# Pauling rules for exchange matrix elements and valence-bond benzene

Matrix elements of an exchange Hamiltonian between products of singlet pairs can be read from a diagram of closed loops. This page derives the rules for doing so and uses them to find the singlet levels and the ground state of a six-spin model of the benzene π system.

## 1. Premises and conventions

**Sites and spins.** There are $N=2n$ sites, each holding one electron of spin $1/2$. States with an empty or doubly occupied site are not part of the model. Spin operators $\mathbf S_i$ are measured in units of $\hbar$, and $\alpha_i$, $\beta_i$ are the states of site $i$ with $S_i^z=+1/2$ and $-1/2$. The $2^N$ configurations $|s\rangle=|s_1\dots s_N\rangle$, with $s_i=\pm1/2$, form an orthonormal basis.

**Hamiltonian.** The operator $P_{ij}$ exchanges the spin states of sites $i$ and $j$. The model is defined by

$$H=Q-\sum_{i<j}J_{ij}P_{ij},\tag{1}$$

where $Q$ is a spin-independent energy and the $J_{ij}$ are real exchange parameters. For two sites, $P_{12}=-1$ on the singlet and $+1$ on the triplet, so the energies are $Q+J_{12}$ and $Q-J_{12}$. In this convention a negative exchange parameter favours the singlet.

**Bonds and structures.** A bond from $i$ to $j$ is the normalized singlet

$$[ij]=\frac{\alpha_i\beta_j-\beta_i\alpha_j}{\sqrt2}=-[ji].\tag{2}$$

A valence-bond structure $|A\rangle$ is a product of $n$ bonds in which every site appears once. It is normalized and has real amplitudes. Reversing the direction of one bond changes its sign.

## 2. Two operator facts

### Exchange as a scalar product

The operator $(\mathbf S_i+\mathbf S_j)^2=3/2+2\,\mathbf S_i\cdot\mathbf S_j$ has the eigenvalue 0 on the pair singlet and 2 on the pair triplet. Subtracting 1 gives $-1$ and $+1$, which are the eigenvalues of $P_{ij}$ on the same subspaces. This proves the Dirac identity

$$P_{ij}=\tfrac12+2\,\mathbf S_i\cdot\mathbf S_j.\tag{3}$$

### Rotational invariance

A global spin rotation $R$ applies the same matrix $U\in SU(2)$ to every site. The antisymmetric combination (2) is multiplied by $\det U=1$, so $R|A\rangle=|A\rangle$ for every structure. Each structure therefore has total spin zero.

Choose $R$ such that $R^\dagger S_i^zR=S_i^x$ on all sites. For any two structures,

$$\langle A|S_i^zS_j^z|B\rangle=\langle A|R^\dagger S_i^zS_j^zR|B\rangle=\langle A|S_i^xS_j^x|B\rangle .$$

A rotation that takes $z$ to $y$ gives the same equality for the $y$ components. The three terms of the scalar product thus contribute equally:

$$\langle A|\mathbf S_i\cdot\mathbf S_j|B\rangle=3\,\langle A|S_i^zS_j^z|B\rangle.\tag{4}$$

The operator on the right is diagonal in the configuration basis, so its matrix element can be found by counting configurations.

## 3. Islands and the overlap

Mark the $N$ sites as points and join them by the bonds of both $A$ and $B$. Every site then meets one bond of $A$ and one bond of $B$. A path that follows $A$ bonds and $B$ bonds alternately cannot branch, and since the number of sites is finite it returns to its start. The diagram therefore splits into closed loops, called **islands**.

An island with $l$ bonds of $A$ has $l$ bonds of $B$ and $2l$ sites. A bond shared by both structures forms an island with $l=1$. Let $m$ be the number of islands.

The **separation** $d$ of two sites on one island is the number of bonds passed in going from one to the other along the loop. The two routes have lengths $d$ and $2l-d$, so the parity of $d$ does not depend on the route.

Now expand the overlap in configurations:

$$\langle A|B\rangle=\sum_s\langle A|s\rangle\langle s|B\rangle .$$

The sum is evaluated in three steps.

1. **Which terms survive.** By (2), the amplitude $\langle s|A\rangle$ is $\pm2^{-n/2}$ if the spins are antiparallel on every bond of $A$, and zero otherwise. The same holds for $B$. A term is therefore nonzero when the spins alternate around every island, and zero in all other cases.
2. **How many survive.** Each island has an even number of sites and so admits two alternating patterns, related by flipping all its spins. The islands are independent, which gives $2^m$ terms, each of magnitude $2^{-n}$.
3. **Their signs.** Flipping both spins of a bond changes the sign of its amplitude. Flipping a whole island affects $l$ bonds of $A$ and $l$ bonds of $B$, and multiplies the term by $(-1)^{2l}=1$. All surviving terms have the same sign $\eta$.

Adding the terms gives

$$\langle A|B\rangle=\eta\,2^{\,m-n},\qquad\eta=\pm1.\tag{5}$$

The overlap is nonzero, so we may divide by it. If every bond of both structures runs from an odd-numbered site to an even-numbered site, consider the configuration with $\alpha$ on all odd sites and $\beta$ on all even sites. It has a positive amplitude in both structures, and hence $\eta=+1$.

## 4. The exchange rules

Inserting $S_i^zS_j^z$, with $i\ne j$, multiplies each term of the overlap by $s_is_j$. The $2^m$ surviving terms are equal, so the ratio $\langle A|S_i^zS_j^z|B\rangle/\langle A|B\rangle$ is the plain average of $s_is_j$ over the alternating configurations.

- **Same island.** The spin changes sign at each step along the loop, so $s_j=(-1)^ds_i$. The product is $(-1)^d/4$ in every surviving configuration, and this is also its average.
- **Different islands.** Flipping the island that contains $j$ reverses $s_j$ and leaves $s_i$ unchanged. The terms cancel in pairs, and the average is zero.

Equation (4) then gives

$$\frac{\langle A|\mathbf S_i\cdot\mathbf S_j|B\rangle}{\langle A|B\rangle}=\begin{cases}\tfrac34(-1)^d&\text{same island,}\\[2pt]0&\text{different islands.}\end{cases}\tag{6}$$

Substitution into (3) yields the **Pauling rules**:

$$\boxed{\;\frac{\langle A|P_{ij}|B\rangle}{\langle A|B\rangle}=\begin{cases}-1&\text{same island, odd separation,}\\[2pt]+2&\text{same island, even separation,}\\[2pt]+\tfrac12&\text{different islands.}\end{cases}\;}\tag{7}$$

Reversing a bond changes the signs of numerator and denominator together, so the ratios are independent of bond directions. The proof used no ordering of the sites. The rules thus hold for any two structures as defined in Section 1, including those whose bonds cross when drawn.

Because $P_{ij}$ enters (1) with a minus sign, the coefficients of the exchange parameters are $+1$, $-2$ and $-1/2$:

$$\langle A|H|B\rangle=\eta\,2^{\,m-n}\Big(Q+\sum_{\text{odd}}J_{ij}-2\sum_{\text{even}}J_{ij}-\tfrac12\sum_{\text{different}}J_{ij}\Big).\tag{8}$$

Each unordered pair of sites appears in one of the three sums, according to its class in (7). For $A=B$ every bond is its own island. The energy expectation value of a structure is then $Q$, plus $J_{ij}$ for each bonded pair, minus $J_{ij}/2$ for each unbonded pair.

### A check by the total spin

Summing (3) over all pairs gives an operator identity for the total spin $\mathbf S=\sum_i\mathbf S_i$:

$$\sum_{i<j}P_{ij}=\mathbf S^2+\frac{N(N-4)}4 .$$

Between singlets, the ratios (7) must therefore add up to $N(N-4)/4$. To verify this, write each ratio as $1/2$ plus a term $\tfrac32(-1)^d$ that is present for pairs on one island. An island of $2l$ sites has $l^2$ pairs at odd separation and $l(l-1)$ at even separation, so its extra terms sum to $-3l/2$. The values of $l$ add up to $N/2$ over all islands. The total is $N(N-1)/4-3N/4=N(N-4)/4$, as required.

## 5. The benzene ring

### Model and basis

Represent the π system by six sites numbered 1 to 6 around a ring, with site labels taken modulo 6. Assume one exchange parameter $J<0$ for all six neighbouring pairs and zero for all other pairs. Equation (1) becomes

$$H=Q+JX,\qquad X=-\sum_{i=1}^6P_{i,i+1}.\tag{9}$$

An eigenvalue $x$ of $X$ corresponds to the energy $E=Q+Jx$. Since $J<0$, the largest $x$ gives the lowest energy.

By (3), $X$ commutes with global spin rotations and maps singlets to singlets. To count the singlets, note that six spins have $\binom63=20$ configurations with total projection $M=0$ and $\binom62=15$ with $M=1$. Every multiplet contains one $M=0$ state, and every multiplet of nonzero spin also contains one $M=1$ state. The difference, 5, is the number of singlets.

Take the two Kekulé structures

$$K_1=[12][34][56],\qquad K_2=[32][54][16],$$

and the three Dewar structures, each with one bond across the ring,

$$D_1=[14][32][56],\qquad D_2=[52][34][16],\qquad D_3=[36][12][54].$$

All bonds run from an odd site to an even site, so $\eta=+1$ for every pair of structures. The linear independence of these five states is shown below.

### Matrix elements

Odd and even site labels alternate along every island of these structures. Two ring neighbours have labels of opposite parity, so if they share an island their separation is odd. Let $e$ be the number of neighbouring pairs that share an island. The other $6-e$ neighbouring pairs lie on different islands, and (5) and (7) give

$$\langle A|B\rangle=2^{\,m-3},\qquad\langle A|X|B\rangle=2^{\,m-3}\Big(e-\frac{6-e}2\Big)=2^{\,m-3}\Big(\frac{3e}2-3\Big).\tag{10}$$

Turning the ring by one site exchanges the two Kekulé pairings and cycles the three Dewar pairings, without changing $m$ or $e$. Five cases therefore cover all matrix elements. The table lists the sites of each island in their order along the loop.

| Pair $A,B$ | Islands | $m$ | $e$ | $\langle A\vert B\rangle$ | $\langle A\vert X\vert B\rangle$ |
|---|---|---|---|---|---|
| $K_1,K_1$ | (1 2), (3 4), (5 6) | 3 | 3 | 1 | 3/2 |
| $K_1,K_2$ | (1 2 3 4 5 6) | 1 | 6 | 1/4 | 3/2 |
| $K_1,D_1$ | (1 2 3 4), (5 6) | 2 | 4 | 1/2 | 3/2 |
| $D_1,D_1$ | (1 4), (2 3), (5 6) | 3 | 2 | 1 | 0 |
| $D_1,D_2$ | (1 4 3 2 5 6) | 1 | 6 | 1/4 | 3/2 |

The first row gives the energy expectation value of one Kekulé structure:

$$E_{\mathrm K}=Q+\tfrac32J.\tag{11}$$

In the order $K_1,K_2,D_1,D_2,D_3$, the overlap matrix $\mathsf G$ and the matrix $\mathsf X$ of the operator $X$ are

$$\mathsf G=\frac14\begin{pmatrix}4&1&2&2&2\\1&4&2&2&2\\2&2&4&1&1\\2&2&1&4&1\\2&2&1&1&4\end{pmatrix},\qquad\mathsf X=\frac32\begin{pmatrix}1&1&1&1&1\\1&1&1&1&1\\1&1&0&1&1\\1&1&1&0&1\\1&1&1&1&0\end{pmatrix}.$$

Expanding an eigenstate in the five structures with a coefficient vector $c$, and projecting its eigenvalue equation on each structure, gives $\mathsf Xc=x\,\mathsf Gc$.

### Reduction to blocks

Introduce the combinations

$$K=K_1+K_2,\qquad D=D_1+D_2+D_3,$$

$$u_1=K_1-K_2,\qquad u_2=D_1-D_2,\qquad u_3=D_1+D_2-2D_3.$$

In each matrix all Kekulé–Dewar elements are equal, and each of the two diagonal blocks is a multiple of the identity plus a multiple of the matrix of ones. The coefficients of each $u_k$ sum to zero, so both matrices act on its coefficient vector as multiplication by a number. The five coefficient vectors are also mutually orthogonal. Hence no $u_k$ has an overlap or an $X$ matrix element with any of the other four combinations.

For $u_1,u_2,u_3$ the squared norms are $3/2$, $3/2$, $9/2$, and the diagonal elements of $X$ are $0$, $-3$, $-9$. Their quotients give $x=0,-2,-2$.

Summing the matrix entries for $K$ and $D$ gives the remaining block:

$$\mathsf G'=\begin{pmatrix}5/2&3\\3&9/2\end{pmatrix},\qquad\mathsf X'=\begin{pmatrix}6&9\\9&9\end{pmatrix}.\tag{12}$$

Since $\det\mathsf G'=9/4$ and the three $u_k$ have nonzero norms, the overlap matrix is nonsingular. The five structures are therefore a basis of the singlet space, and the five roots $x$ are eigenvalues of $X$ itself.

The state $K$ alone has the expectation value $x=6/(5/2)=12/5$, that is,

$$E_{\mathrm{KK}}=Q+\tfrac{12}5J.\tag{13}$$

### The lowest singlet

The secular equation of the block (12) is

$$\det(\mathsf X'-x\mathsf G')=\Big(6-\frac{5x}2\Big)\Big(9-\frac{9x}2\Big)-(9-3x)^2=\frac94\,(x^2+2x-12)=0.$$

Its roots are $x=-1\pm\sqrt{13}$. The largest of the five singlet eigenvalues is thus $x_0=\sqrt{13}-1$, and

$$\boxed{\;E_0=Q+(\sqrt{13}-1)\,J.\;}\tag{14}$$

Write the corresponding state as $\Psi=K+rD$. The first row of the block equation gives $r=(5x_0-12)/[6(3-x_0)]$. The quadratic equation implies $5x_0-12=x_0(3-x_0)$, so

$$r=\frac{x_0}6,\qquad\langle\Psi|\Psi\rangle=\frac52+6r+\frac92r^2=4+\frac34x_0,\tag{15}$$

where $x_0^2=12-2x_0$ was used in the last step.

Define the resonance energy as the lowering relative to one Kekulé structure. The constant $Q$ cancels between (11) and (14):

$$E_{\mathrm{res}}=E_{\mathrm K}-E_0=\Big(\sqrt{13}-\frac52\Big)|J|.\tag{16}$$

### Proof that this singlet is the ground state

Work in the $M=0$ space, which contains a member of every multiplet. Multiply each configuration by $(-1)^\nu$, where $\nu$ is the number of odd sites with spin $\beta$. By (2), all five structures have non-negative amplitudes in this signed basis, and so does $\Psi$ because $r>0$.

Exchanging two antiparallel neighbours changes $\nu$ by one, which cancels the minus sign in $X$. The off-diagonal elements of $X$ are therefore non-negative, and $X+6$ is a non-negative matrix. It is irreducible, because neighbour exchanges connect all configurations with $M=0$.

By the Perron–Frobenius theorem its largest eigenvalue is simple and has an eigenvector with strictly positive components. That eigenvector cannot be orthogonal to $\Psi$. Eigenvectors of a symmetric matrix with different eigenvalues are orthogonal, so the two states coincide up to normalization. Thus $E_0$ is the nondegenerate ground-state energy of (9) for $J<0$.

### Spin correlations

A nondegenerate state is unchanged, up to a phase, when the ring is turned by one site. The ground-state correlations $C_k=\langle\mathbf S_i\cdot\mathbf S_{i+k}\rangle$ are therefore independent of $i$. Equations (3) and (9) give $x_0=-3-12C_1$.

Second neighbours have labels of equal parity, so the even-separation rule applies to them. Let $Y=\sum_i\mathbf S_i\cdot\mathbf S_{i+2}$, and let $f$ count the second-neighbour pairs that share an island. By (6), $\langle A|Y|B\rangle=\tfrac34f\,\langle A|B\rangle$, with $f=0,6,2,0,6$ for the five rows of the table. Summing over the structures in $\Psi$ gives

$$\langle\Psi|Y|\Psi\rangle=\frac94+9r+\frac{27}4r^2=\frac98\,(x_0+4).$$

Division by $6\langle\Psi|\Psi\rangle$ gives $C_2=3(x_0+4)/[4(3x_0+16)]$. Since $3x_0+16=\sqrt{13}\,(x_0+4)$, the two correlations are

$$C_1=-\frac{2+\sqrt{13}}{12},\qquad C_2=\frac{3}{4\sqrt{13}}.\tag{17}$$

## 6. Numerical illustration

Take the six-site π model with an assumed exchange parameter $J$ of −1.5 eV, and measure energies from $Q$. The following values belong to this model. Equations (11), (13) and (14) give:

| State | $(E-Q)/J$ | $E-Q$ (eV) |
|---|---|---|
| One Kekulé structure | 1.500 | -2.25 |
| Sum of the two Kekulé structures | 2.400 | -3.60 |
| Ground state, all five structures | 2.606 | -3.91 |

In the ground state each Dewar structure has 0.434 times the coefficient of each Kekulé structure. The spin correlation is −0.467 between neighbours and 0.208 between second neighbours. These three numbers do not depend on the magnitude of $J$.

How much energy is gained by admixing the Dewar structures? The plot shows the energy expectation value of $K+rD$, obtained from the block (12), as a function of $r$ at $J$ = −1.5 eV, with the three energies of the table as horizontal lines. The curve passes through $E_{\mathrm{KK}}$ at $r=0$, already well below $E_{\mathrm K}$, and falls only a little further to a shallow minimum at $r=x_0/6$ = 0.434, where it touches $E_0$.

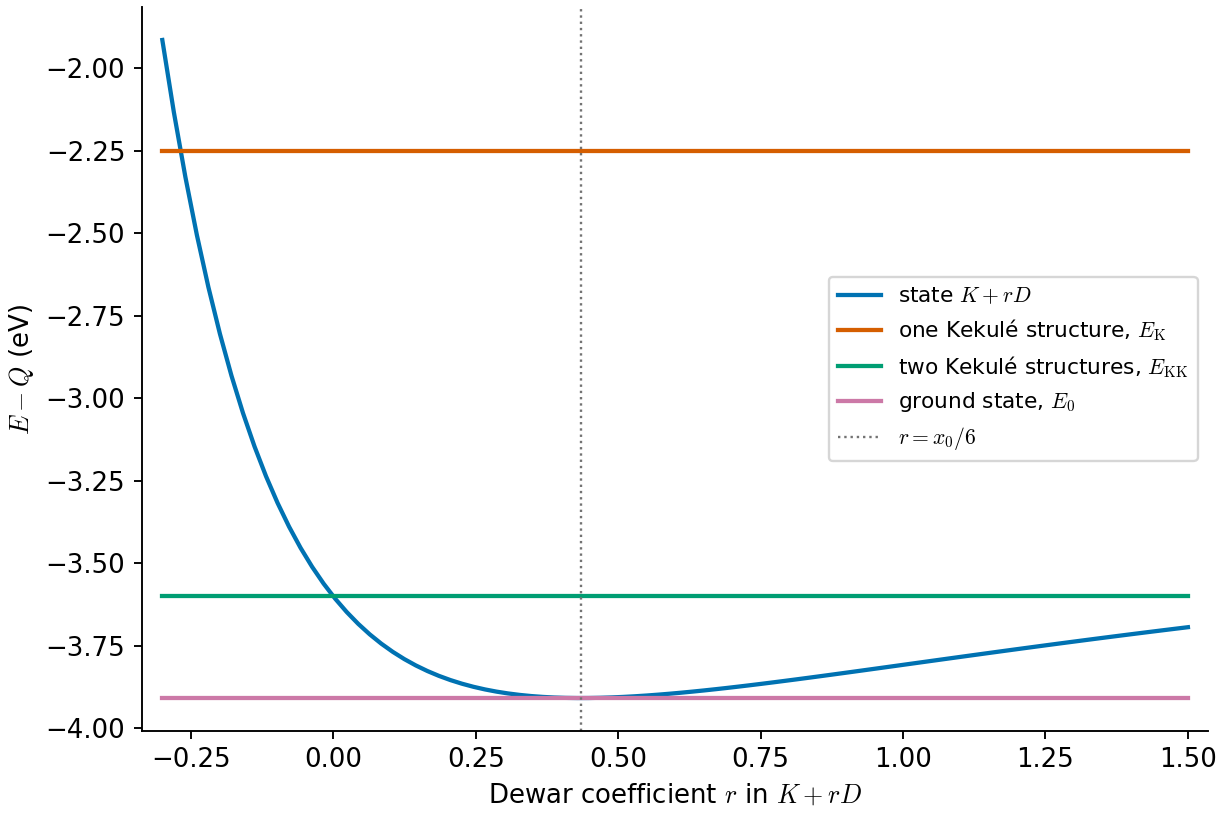

The resonance energy (16) is 1.106 $|J|$, which is 1.66 eV per ring or 160 kJ/mol. Superposing the two Kekulé structures supplies 1.35 eV of it, or 81.4 %, and admixing the three Dewar structures supplies the remaining 0.31 eV.